**Prediction: raise the filling from $c=0.5$ to $c=0.8$.**

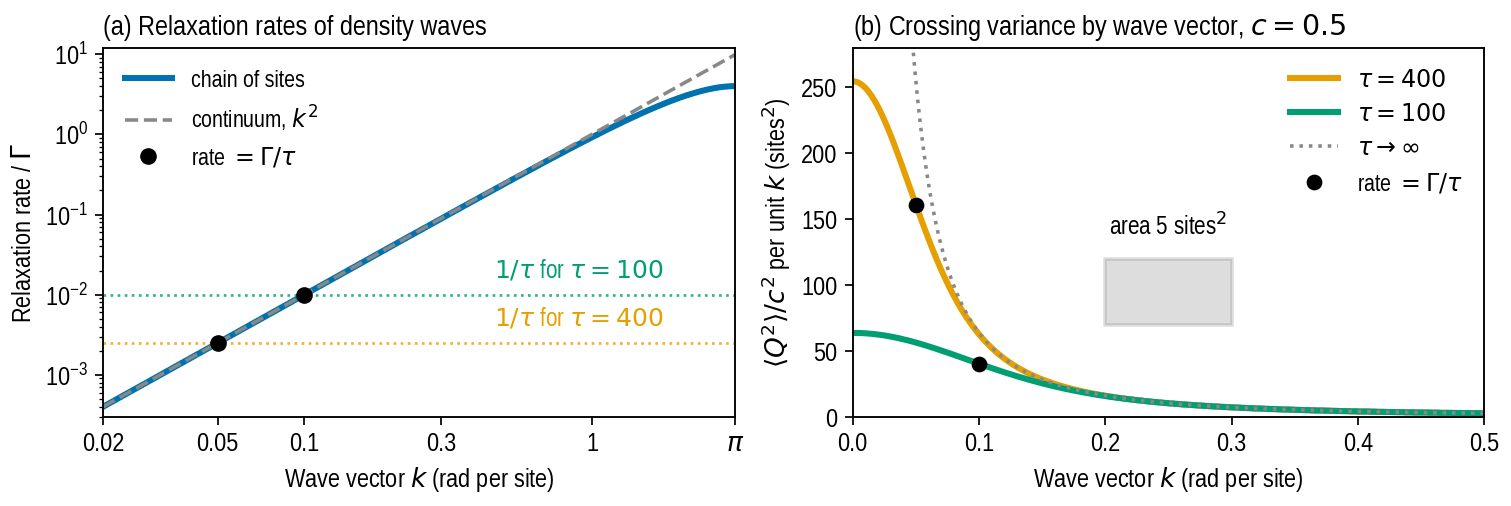

The curves are calculated for ions hopping at rate $\Gamma$ to empty neighbouring sites on a long chain, randomly filled to a fraction $c$. Ions cannot pass each other. Time is $\tau=\Gamma t$, and $Q$ is the net number of ions that have crossed one bond.

Panel (a) should not change at all. Blocked hops would only have swapped identical ions, so crowding leaves the relaxation of density waves untouched. Both black dots therefore keep their wave vectors in panel (b).

Heights there scale as $(1-c)/c$, which drops from 1 to 0.25. The new $\tau=400$ curve should thus start where the teal one starts now, but bend down at half teal's wave vector. Same height, half the width: it encloses half teal's present area.

That area gives a length. At late times $\langle Q^2\rangle/c^2$, the full area under a curve, equals the mean-square displacement of a single marked ion. Count how many grey rectangles fit under the present orange curve, multiply by 5 sites², and add about 1 site² for the tail beyond the right edge. Divide by four for the new filling and take the root. I predict a typical displacement between two and three sites.